A metal's Fermi edge softens with temperature, and the usual expectation is a correction growing as $T^2$. Whether a current shows that correction depends on what fixes the current. A ballistic transistor can be switched between two answers by its drain voltage $V_d$ alone.

The curves below come from a model nanowire with two conducting subbands, 0.17 eV apart, at a fixed gate voltage. Electrons cross the barrier without scattering, and the barrier height adjusts to the charge on it. Plotted is the relative change of the current $I$ from its zero-temperature value, without its sign.

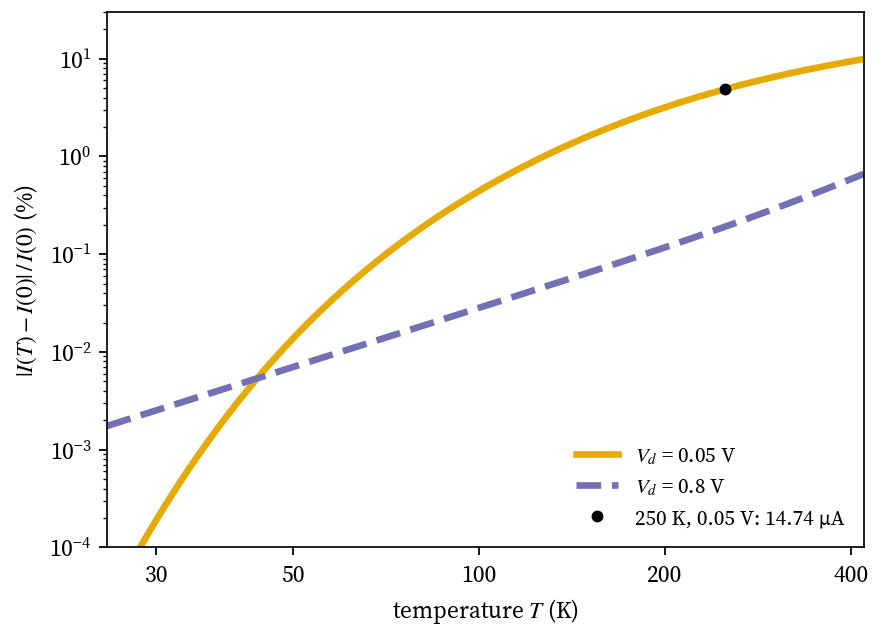

Start with the dashed line. Between 50 and 100 K it climbs from about 0.007 % to 0.028 %: a factor of four for a doubling of $T$, the expected square law. The solid curve has no such fixed slope. It steepens without limit towards the cold side, as an activated process does.

To see why, write the current in one subband as

$$I \propto \int_{E_b}^{\infty}\left(f_S-f_D\right)dE ,$$

where $E_b$ is the subband edge at the top of the barrier and $f_S$, $f_D$ are the Fermi functions of source and drain. If the integral ran over all energies, it would equal $eV_d$ at every temperature, exactly. Smearing both Fermi edges equally leaves the area between them unchanged. There is no $T^2$ term to find.

At $V_d=0.05$ V both Fermi levels lie above both subband edges, so the only loss is the small tail of the integrand cut off below an edge. The upper subband loses most. If its edge lies $\Delta$ below the drain Fermi level, then for $k_BT\ll\Delta$

$$\frac{|I(T)-I(0)|}{I(0)}\approx\frac{k_BT}{2eV_d}\,e^{-\Delta/k_BT},$$

with the 2 counting the subbands.

This turns the solid curve into a ruler for energy. At 50 K it stands near 0.014 %, and $k_BT=4.31$ meV, so $e^{-\Delta/k_BT}\approx1.4\times10^{-4}/0.0431=3.2\times10^{-3}$ and $\Delta\approx25$ meV. Because $\Delta$ enters through an exponential, a 10 % misreading of the height shifts it by only about 0.4 meV. The same $\Delta$ predicts a little under $2\times10^{-4}$ % at 30 K, which is where the curve runs. As $k_BT$ approaches $\Delta$, near room temperature, the tail is no longer small and the curve flattens. At the black dot the wire carries 14.74 µA, about 5 % less than when cold.

Where, then, does the dashed line get its $T^2$? At $V_d=0.8$ V the drain sends almost nothing back. The cold current is now set by how far the source Fermi level lies above the two subband edges: 0.334 and 0.164 eV, together 0.498 eV. For fixed edges, smearing would again change this current only exponentially little. But the edges are not fixed. The density of states in a one-dimensional subband falls with energy, so at a fixed edge, warming slightly reduces the number of electrons on the barrier. Their repulsion weakens, the barrier sinks, and the current rises. The charge obeys the square law, and the current inherits it through electrostatics.

The shift needed is minute. At 100 K, 0.028 % of 0.498 eV is 0.14 meV, shared between two edges: each sinks by 0.07 meV, less than a hundredth of $k_BT$. The barrier also moves with temperature at low drain voltage, but there the cold current is fixed by the width $eV_d$ of the energy window, and a small displacement of the edges beneath it does not matter.

So the two curves differ in sign as well as in shape, which the absolute value hides: warming lowers the current at 0.05 V and raises it at 0.8 V. Their crossing near 44 K marks equal sizes of two unrelated effects. Below it, the low-voltage current is the steadier one; above it, the high-voltage current is. In a real wire, scattering by lattice vibrations, absent here, would add its own temperature dependence and could easily cover changes this small.

The lesson carries over to other conductors: before assigning a $T^2$ term to a blurred Fermi edge, ask whether the measured quantity responds to the blur itself, or only to something that the blur has moved.

Cost: the run behind this took 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
